Pearson IV: which moments of an implant profile exist?

PROBLEM
A model profile of Sb implanted in Si has assumed projected range Rp = 50 nm, standard deviation ΔRp = 15 nm, skewness g = 0.2 and kurtosis k = 3.1 (a Gaussian has k = 3). Moments are taken over the whole line −∞ < x < ∞.
(a) Show that the profile is type IV.
(b) Find its tail exponent m and the highest finite moment.
(c) At what depth beyond Rp does the local exponent reach m/2?

SOLUTION, WITH MARGIN COMMENTS

1. Where the power law comes from.
Let s = (x − Rp)/ΔRp, and let f(s) be the normalised profile. Pearson's equation is

f′/f = −(s + a)/Q, Q = c₀ + c₁s + c₂s².

Type IV means c₁ ≠ 0 and Q > 0 for all s, so c₂ > 0 and Δ² = 4c₀c₂ − c₁² > 0. Integration gives

f = K Q^(−1/(2c₂)) exp{[(c₁ − 2ac₂)/(c₂Δ)] arctan[(2c₂s + c₁)/Δ]}.

The arctangent is bounded, so f|s|^m tends to a nonzero constant on each side, with m = 1/c₂. The integral of |s|^(n−m) converges at infinity if and only if n < m − 1.

2. Why the fit may use four moments.
Multiply Q f′ = −(s + a)f by sⁿ and integrate by parts for n = 0, 1, 2, 3. The worst boundary term is of order s⁵f. A finite fourth moment requires m > 5, which makes this term vanish. With mean 0 and variance 1:

a = c₁
c₀ + 3c₂ = 1
2c₁ + 4gc₂ = g
3c₀ + 3gc₁ + 5kc₂ = k

Set A = 10k − 12g² − 18 and D = 2k − 3g² − 6. Elimination gives c₂A = D. Since A − 5D = 3(g² + 4) > 0, A and D cannot both vanish, so A ≠ 0 and

c₀ = (4k − 3g²)/A, c₁ = g(k + 3)/A, c₂ = D/A.

3. Why m exceeds 5.
Pearson's inequality k ≥ 1 + g² gives 4k − 3g² > 0. Type IV needs c₀c₂ > 0, hence D > 0. Therefore

m = A/D = 5 + 3(g² + 4)/D > 5.

4. Part (a): the threshold.
The condition Δ² > 0 reads 4(4k − 3g²)D > g²(k + 3)². At D = 0 it fails, so D > 0 selects the upper root. For 0 < g² < 32:

k > k_IV = [39g² + 48 + 6(g² + 4)^(3/2)]/(32 − g²).

Here k_IV = 3.0752. The given k = 3.1 lies above it, so the profile is type IV.

5. Part (b): exponent and moments.
D = 0.0800 and A = 12.52, so m = 156.5. Finite moments have n < 155.5; the highest integer order is 155. In depth units, the n-th central moment is ΔRpⁿ times that of s, so the same orders exist.

6. Part (c): where the local exponent reaches m/2.
The local exponent is p(s) = −s f′/f = s(s + c₁)/Q. Setting p = m/2 = 1/(2c₂) gives

c₂s² − c₁(1 − 2c₂)s − c₀ = 0.

The product of the roots is negative, so there is one positive root:

s_h = {c₁(1 − 2c₂) + √[c₁²(1 − 2c₂)² + 4c₀c₂]}/(2c₂) = 22.0.

The distance beyond Rp is s_h ΔRp = 330 nm, and the depth is x = Rp + s_h ΔRp = 380 nm.

The local exponent climbs quickly to m/2 at s_h = 22.0, then approaches m only slowly and is still below it at the right edge of the plot. The curve is p(s) on the side beyond Rp, for g = 0.2 and k = 3.1; the horizontal lines mark m/2 and m.

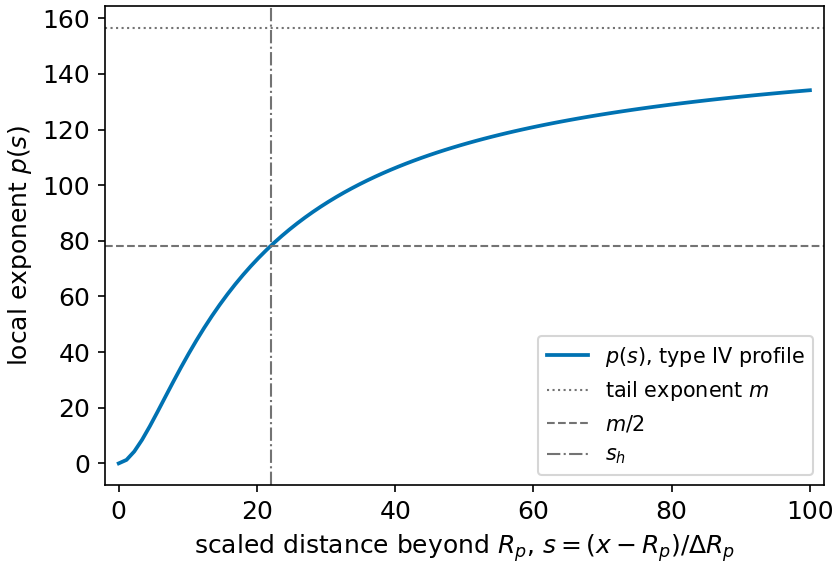

ANSWER
The profile is type IV, with m = 156.5 and finite moments through order 155. Its local exponent reaches m/2 at x = 380 nm.